INVARIANT SO₂ PRESSURE OF METAL, OXIDE AND SULFIDE

Statement

Let a metal M, its monoxide MO and its monosulfide MS coexist as pure condensed phases with a gas that contains SO₂. The reaction

MS + 2 MO = 3 M + SO₂

then fixes the partial pressure of SO₂ at each temperature T. Its value p* obeys

RT ln(p*/p°) = 2 G(MO) + G(MS) − G(SO₂).   (1)

If the SO₂ pressure p is held at another value, and M, MO and MS are the condensed phases considered, then:

• for p < p*, the metal is stable in a window of oxygen potential of width RT ln(p*/p), between the sulfide on the oxygen-poor side and the oxide on the oxygen-rich side;
• for p > p*, the metal is stable at no oxygen potential, and sulfide and oxide share a direct boundary.

Conventions

R is the gas constant and p° = 100 kPa is the standard pressure. G(X) is the standard Gibbs energy of formation of one mole of X at temperature T, for the reactions

M + ½ O₂ = MO,
M + ½ S₂ = MS,
½ S₂ + O₂ = SO₂.

The references are gaseous O₂ and gaseous S₂, each ideal at p°, and the phase of M that takes part in the coexistence. Hence G(M) = G(O₂) = G(S₂) = 0. The oxygen potential is u = RT ln(p(O₂)/p°), per mole of O₂.

Premises

(a) The gas is ideal, so a gas species i has the chemical potential μ(i) = G(i) + RT ln(p(i)/p°), measured from the reference elements.
(b) The condensed phases are pure, and their chemical potentials are taken at their standard values, whatever the total pressure. Hence μ(M) = 0, μ(MO) = G(MO) and μ(MS) = G(MS).
(c) Temperature is uniform, and all reactions named here are at equilibrium unless a direction of reaction is being determined.

Proof of equation (1)

Step 1: one reaction links the four species. Let a MS + b MO + c M + d SO₂ be a change of amounts that conserves the elements. The balances are

M: a + b + c = 0,
O: b + 2d = 0,
S: a + d = 0.

They give a = −d, b = −2d and c = 3d. Every permitted change among these four species is therefore a multiple of the reaction in the statement.

Step 2: the equilibrium condition. At fixed temperature and total pressure, an advance dξ of this reaction changes the Gibbs energy of the system by

dG = [3 μ(M) + μ(SO₂) − μ(MS) − 2 μ(MO)] dξ.

All four species are present, so dξ can have either sign. A minimum of G then requires the bracket to vanish.

Step 3: insertion of the chemical potentials. Premises (a) and (b) turn the vanishing bracket into

G(SO₂) + RT ln(p*/p°) − G(MS) − 2 G(MO) = 0,

which is equation (1). Since the logarithm is strictly increasing, one positive pressure p* satisfies it.

Further gas species, including an inert gas, do not enter the bracket. They add their own partial pressures and leave p* unchanged.

The oxygen and sulfur pressures at coexistence

Equilibrium of M with MO requires ½ RT ln(p(O₂)/p°) = G(MO). Equilibrium of M with MS requires ½ RT ln(p(S₂)/p°) = G(MS). Therefore

p(O₂) = p° exp[2 G(MO)/RT],   p(S₂) = p° exp[2 G(MS)/RT].   (2)

The gas reaction ½ S₂ + O₂ = SO₂ requires

RT ln(p(SO₂)/p°) = RT ln(p(O₂)/p°) + ½ RT ln(p(S₂)/p°) − G(SO₂).   (3)

Inserting (2) into (3) gives 2 G(MO) + G(MS) − G(SO₂) on the right, and so recovers (1) by a second route.

The phase rule agrees with this count. Three elements in three condensed phases and one gas leave 3 − 4 + 2 = 1 degree of freedom. Choosing T uses it up, so the SO₂ pressure is invariant at fixed T and varies along a line when T changes. An added inert gas brings one more degree of freedom, the total pressure, on which p* does not depend under premises (a) and (b).

The role of the references

Suppose another sulfur reference is chosen, whose chemical potential per mole of S lies higher by σ than that of ½ S₂ at p°. Both MS and SO₂ contain one S, so G(MS) and G(SO₂) each fall by σ. Their difference in (1) is unchanged. If G(MS) alone is transferred to the new reference, the computed pressure is multiplied by the false factor exp(−σ/RT). The two values must therefore share one sulfur reference.

The metal reference needs equal care. If it is a phase other than the coexisting one, G(M) is the standard Gibbs energy of the coexisting metal relative to that reference phase, and the bracket of Step 2 gives

RT ln(p*/p°) = 2 G(MO) + G(MS) − 3 G(M) − G(SO₂).

With the coexisting phase as reference, the term 3 G(M) vanishes and (1) returns.

Proof of the stability statements

Let the gas hold T, the SO₂ pressure p and the oxygen potential u fixed, with its S₂ pressure given by (3). Write

v = u − 2 G(MO),   d = RT ln(p/p*).

Thus v is the oxygen potential measured from the M/MO equilibrium.

Step 1: Gibbs energies of conversion. Turning one mole of M into oxide changes the Gibbs energy of solid and gas together by

φ(MO) = G(MO) − u/2 = −v/2.

Turning it into sulfide changes it by φ(MS) = G(MS) − ½ RT ln(p(S₂)/p°). By (3), the last term is ½ RT ln(p(S₂)/p°) = RT ln(p/p°) + G(SO₂) − u. Hence

φ(MS) = G(MS) − G(SO₂) − RT ln(p/p°) + u.

Equation (1) replaces G(MS) − G(SO₂) by RT ln(p*/p°) − 2 G(MO), which gives

φ(MS) = v − d.

For the metal itself φ(M) = 0. The stable phase is the one with the lowest φ.

Step 2: the metal. It is stable if and only if φ(MO) ≥ 0 and φ(MS) ≥ 0, that is, if

d ≤ v ≤ 0.   (4)

For p < p*, d is negative and (4) describes a window of width −d = RT ln(p*/p). Below it, φ(MS) < 0 < φ(MO), so the sulfide is stable. Above it, φ(MO) < 0 < φ(MS), so the oxide is stable. In terms of oxygen pressure, the lower edge lies at p/p* times the upper edge.

For p = p*, the window shrinks to the point v = 0, where all three phases coexist.

Step 3: the direct boundary. For p > p*, d is positive and no v satisfies (4). Oxide and sulfide are in equilibrium where −v/2 = v − d, so

v = 2d/3,   φ(MO) = φ(MS) = −d/3.   (5)

Both compounds there lie below the metal by d/3 per mole of M. This completes the proof.

The direction of reaction follows from the same quantities. For a mixture of M, MO and MS under SO₂ at pressure p, the bracket of Step 2 in the proof of (1) equals RT ln(p/p*). It is negative for p < p*, so oxide and sulfide then react to metal and SO₂. For p > p* the metal takes up SO₂ and forms oxide and sulfide.

Condition for the absence of a further phase

Consider another pure condensed compound X with the formula MₐO_bS_c. At the coexistence point, equations (2) fix the chemical potential of oxygen at G(MO) per mole of O and that of sulfur at G(MS) per mole of S. Forming X from metal and gas there changes the Gibbs energy by

G(X) − b G(MO) − c G(MS).

The coexistence of M, MO and MS is stable against X if this quantity is not negative. For a sulfate MSO₄ the condition reads G(MSO₄) ≥ 4 G(MO) + G(MS).

Change with temperature

Let H(X) be the standard enthalpy of formation on the same references, and define

ΔH = H(SO₂) − 2 H(MO) − H(MS).

This is the standard enthalpy of the reaction in the statement. Its standard Gibbs energy is ΔG = −RT ln(p*/p°) by (1). The Gibbs–Helmholtz relation d(ΔG/T)/dT = −ΔH/T² holds at fixed standard pressure while each substance keeps its phase. It gives

d ln(p*/p°)/dT = ΔH/(RT²).

The invariant pressure therefore rises with temperature where ΔH is positive.

Numerical illustration

Take a model system with the stoichiometry of Pb, PbO and PbS at 1100 K. Its formation Gibbs energies are assumed:

G(MO) = −110 kJ/mol,
G(MS) = −70 kJ/mol,
G(SO₂) = −280 kJ/mol.

The conventions are those stated above, and M, MO and MS are the model's condensed phases. The results belong to this model and are not measured properties of lead compounds.

The right side of (1) is

2 × (−110) + (−70) − (−280) = −10 kJ/mol.

With RT = 9.15 kJ/mol,

p*/p° = exp(−1.09) = 0.335,   p* = 33.5 kPa.

Equations (2) give the accompanying pressures p(O₂) = 3.57 × 10⁻⁶ Pa and p(S₂) = 0.0225 Pa.

Now hold the SO₂ pressure at 10 kPa, which is below p*. The metal window has a width of 11.1 kJ/mol in oxygen potential. It extends from p(O₂) = 1.07 × 10⁻⁶ Pa to 3.57 × 10⁻⁶ Pa.

At an SO₂ pressure of 100 kPa, which is above p*, the window is absent. By (5), sulfide and oxide meet at p(O₂) = 7.41 × 10⁻⁶ Pa, where the metal lies 3.33 kJ/mol above both.

The metal window, between the two curves, narrows as the SO₂ pressure rises and closes at p*; beyond it the curves coincide as the direct boundary of sulfide and oxide. Plotted against p are the oxygen pressures up to which the sulfide is stable and from which the oxide is stable, with the model's formation Gibbs energies and T = 1100 K held fixed.

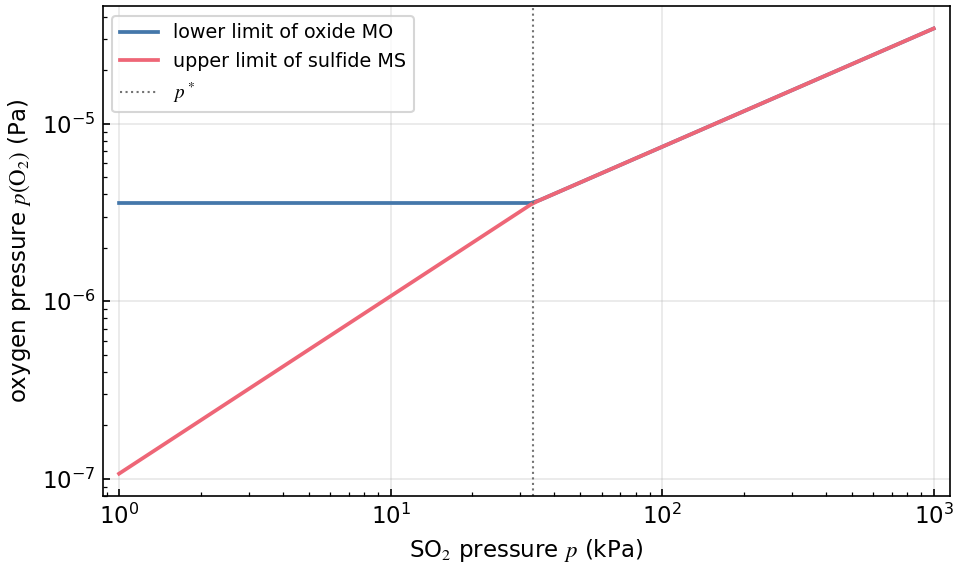

The coefficient 2 in (1) also sets the sensitivity to the oxide value. Raising G(MO) by an assumed 5 kJ/mol multiplies p* by exp(2 × 5 kJ/mol / RT) = 2.98.